QUESTION: K_u/S² is not constant in my partly ordered MnAl films. What is K_u at full order?

I have five equiatomic MnAl films with incomplete τ-phase (L1₀) order. They differ in the long-range order parameter S and share the composition, the axial ratio c/a and the volume per atom v. K_u is defined by the energy density K_u sin²θ, with θ measured from the c axis and the shape anisotropy already removed. The data are made for this exercise and rounded as readings would be:

Film 1: S = 0.45, K_u = 230 kJ/m³
Film 2: S = 0.58, K_u = 320 kJ/m³
Film 3: S = 0.69, K_u = 440 kJ/m³
Film 4: S = 0.79, K_u = 570 kJ/m³
Film 5: S = 0.88, K_u = 670 kJ/m³

Standard errors, independent from film to film: σ_K = 10 kJ/m³ and σ_S = 0.01. In addition, all S values share one calibration factor with a relative standard error σ_ε = 0.02. For the face-centred tetragonal cell with four atoms, c/a = 0.918 ± 0.002. The volume per atom is v = 0.0136 nm³, to be taken as free of error.

I expected a nearest-neighbour pair model to give K_u ∝ S². Yet K_u/S² falls from 1136 kJ/m³ in film 1 to 865 kJ/m³ in film 5. What does the model give for K_u at S = 1, which pair constants can I infer, and how large are their errors?

ANSWER

The S² law belongs to the part of K_u that ordering adds. A tetragonal lattice can also have a part that is there at S = 0. The line to fit is therefore K_u = K₀ + K₁S², and its two coefficients lead to two pair constants.

1. Bond sums

Take these premises. Each nearest-neighbour pair has the energy L cos²ψ, where ψ is the angle between the magnetisation and the bond. L is L_MM for Mn–Mn, L_MA for Mn–Al and L_AA for Al–Al. The magnetisation direction is uniform, the constants are the same in all films, and the occupations of different sites are uncorrelated.

"Nearest neighbours" means the 12 that would be equidistant in the cubic lattice: 4 in the same (001) plane and 8 in the adjacent planes. Counting each bond once leaves 2 in-plane and 4 interplane bonds per atom. With q = c/a, their directions are (1, ±1, 0) in the plane and (±1, 0, q), (0, ±1, q) between planes. After normalising these vectors,

in-plane: Σ cos²ψ = sin²θ
interplane: Σ cos²ψ = 4q²/(1 + q²) − f sin²θ, with f = (4q² − 2)/(1 + q²).

The coefficient of sin²θ is the anisotropy energy per atom:

K_u v = ⟨L⟩_in − f ⟨L⟩_out.

2. Where S enters

The (001) planes alternate between two kinds. Let Mn occupy their sites with probabilities x + S/2 and x − S/2, where x is the Mn fraction; this defines S. Write

L̄ = x² L_MM + 2x(1 − x) L_MA + (1 − x)² L_AA
W = L_MM + L_AA − 2L_MA.

An in-plane pair has both sites on one kind of plane, and the two kinds are averaged. An interplane pair has one site on each kind. Because occupations are uncorrelated, pair probabilities are products of site probabilities. The terms linear in S cancel in both averages, leaving

⟨L⟩_in = L̄ + W S²/4
⟨L⟩_out = L̄ − W S²/4.

Substitution gives K_u = K₀ + K₁S² with

K₀ = 3(1 − q²) L̄ / [(1 + q²) v]
K₁ = (5q² − 1) W / [4(1 + q²) v].

So the order-induced part obeys

K_u(S) − K_u(0) = [K_u(1) − K_u(0)] S²

at fixed composition and axial ratio. The end point S = 1 requires the probabilities 1 and 0, hence x = 1/2. If q = 1, K₀ vanishes and the law becomes K_u(S) = K_u(1) S².

This accounts for your quotient: K_u/S² = K₁ + K₀/S², which falls with increasing S when K₀ is positive.

If the two bond lengths had different pair constants, (1 − f)L̄ would become L̄_in − f L̄_out, and (1 + f)W would become W_in + f W_out. The straight line in S² would survive. The conversion to pair constants in section 5 uses the premise that both kinds of bond share the same constants.

3. The fit

Let u_i = S_i², let ū be the mean of the five u_i, and let D = Σ(u_i − ū)². An unweighted least-squares line has the coefficients

K₁ = Σ t_i K_i, with t_i = (u_i − ū)/D
K₀ = Σ h_i K_i, with h_i = 1/5 − ū t_i.

Your data give

K₀ = 65 kJ/m³
K₁ = 789 kJ/m³
K_u(1) = K₀ + K₁ = 854 kJ/m³.

Dividing one film's K_u by its S² overestimates K_u(1) by K₀(1/S² − 1), if that film lies on the line. At the S of film 1 this is 256 kJ/m³.

The five readings lie close to a straight line that starts above zero at S = 0, while a line forced through the origin and matched to the fit at film 1 ends well above it at S = 1. Plotted is K_u against S², at the films' fixed composition, c/a = 0.918 and v = 0.0136 nm³. The gap between the two lines at S = 1 is the overestimate just given for film 1.

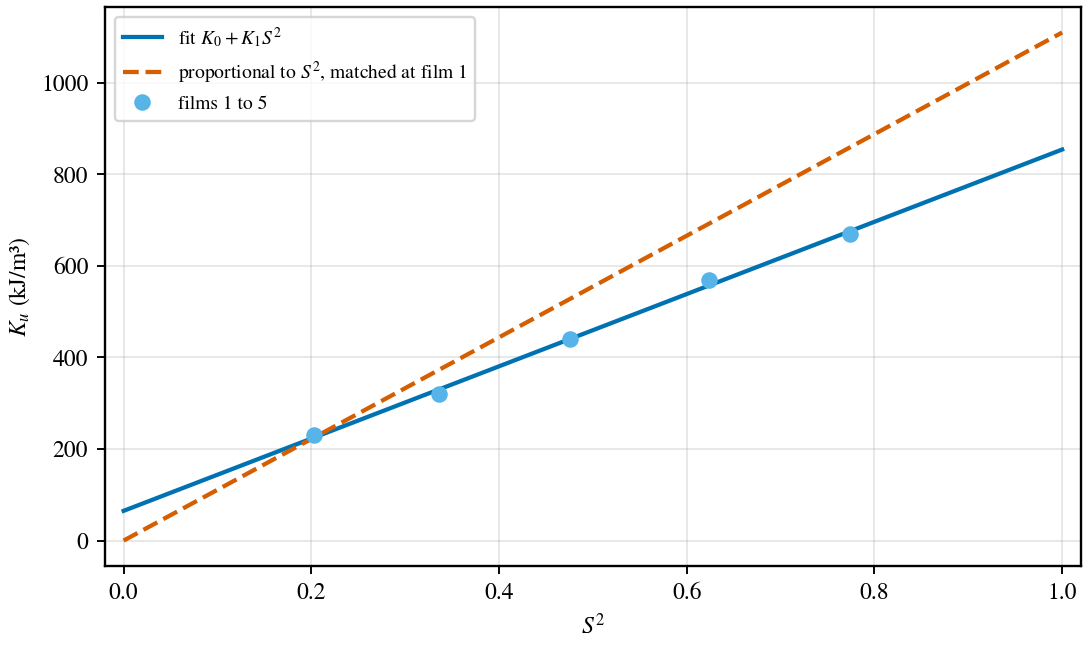

4. How the errors carry through

Suppose S_i is read too high by δS_i. To first order, u_i is then too high by 2S_i δS_i. Expressed through the values you read, the true line becomes

K_i = K₀ + K₁u_i + e_i, with e_i = δK_i − 2K₁S_i δS_i.

The fit coefficients satisfy Σt_i = 0, Σt_iu_i = 1, Σh_i = 1 and Σh_iu_i = 0. The fitted slope is therefore off by Σt_ie_i and the fitted intercept by Σh_ie_i. For independent errors, the variance of e_i is

s_i² = σ_K² + (2K₁S_iσ_S)²,

and any combination G = Σ g_iK_i has the random variance Σ g_i²s_i². Use g_i = h_i for K₀, t_i for K₁ and h_i + t_i for K_u(1). The random standard errors are

K₀: 16 kJ/m³
K₁: 33 kJ/m³
K_u(1): 20 kJ/m³.

The error of the sum K_u(1) is smaller than that of K₁ because the covariance Σh_it_is_i² is negative: a line tilted up by the errors tends to start lower. Each of the five residuals is smaller than its own s_i, so the scatter gives no reason to reject the line.

The shared calibration error needs separate treatment, since it does not average out. If every reported S is 1 + ε times the true one, every u_i carries the factor (1 + ε)². The fitted slope is then the true slope divided by (1 + ε)², while the intercept is unchanged. To first order,

δK₀ = 0 and δK₁ = δK_u(1) = −2εK₁.

This contributes 2σ_εK₁ = 32 kJ/m³ to the error of K_u(1), more than the random part. Adding the independent contributions in quadrature:

K₀ = 65 ± 16 kJ/m³
K₁ = 789 ± 46 kJ/m³
K_u(1) = 854 ± 37 kJ/m³.

K₀ is 4.1 times its standard error, so the data favour a nonzero intercept. More films with the same calibration would reduce the random part of the error in K_u(1) and leave the calibration part in place.

5. From the line to the pair constants

At x = 1/2, L_MM and L_AA enter both L̄ and W through their sum. Your data therefore cannot separate them, but they do determine the mean L_like = (L_MM + L_AA)/2. In terms of it,

L̄ = (L_like + L_MA)/2 and W = 2(L_like − L_MA),

so that

L_like = L̄ + W/4 and L_MA = L̄ − W/4.

Inverting the expressions for K₀ and K₁ gives

L̄ = A K₀, with A = v(1 + q²)/[3(1 − q²)]
W/4 = B K₁, with B = v(1 + q²)/(5q² − 1).

For the errors, the upper sign below belongs to L_like and the lower to L_MA.

Random part: use g_i = A h_i ± B t_i in the variance formula. This includes the covariance of K₀ and K₁.

Calibration part: the magnitude is 2σ_εB K₁ for both constants.

Axial-ratio part: at fixed v, differentiation gives

(dA/dq)/A = 4q/(1 − q⁴)
(dB/dq)/B = −12q/[(1 + q²)(5q² − 1)].

The shift is (K₀ dA/dq ± K₁ dB/dq) δq. The first logarithmic derivative is 12.7 and the second is −1.86. The intercept route is the more sensitive one because A contains 1/(1 − q²), which grows without bound as q approaches 1.

The standard errors are, in meV:

L_like: random 0.0038, calibration 0.0015, axial ratio 0.0004
L_MA: random 0.0067, calibration 0.0015, axial ratio 0.0007

In quadrature, the inferred constants are

L_like = 0.0600 ± 0.0041 meV per pair
L_MA = -0.0169 ± 0.0069 meV per pair.

With the energy L cos²ψ, the positive L_like means that like pairs on average favour magnetisation perpendicular to their bond. The negative L_MA means that Mn–Al pairs favour magnetisation along it. The magnitude of L_MA is 2.4 times its standard error, so its sign is less secure than that of L_like, for which the ratio is 14.

As a check on the inversion, put both constants back into the bond sums of section 1 at the S of film 4. They return K_u = 558 kJ/m³, which is the value of the fitted line there; the reading was 570 kJ/m³.

So the answer for full order is K_u(1) = 854 ± 37 kJ/m³, under the pair-model premises and at the films' composition, axial ratio and volume per atom.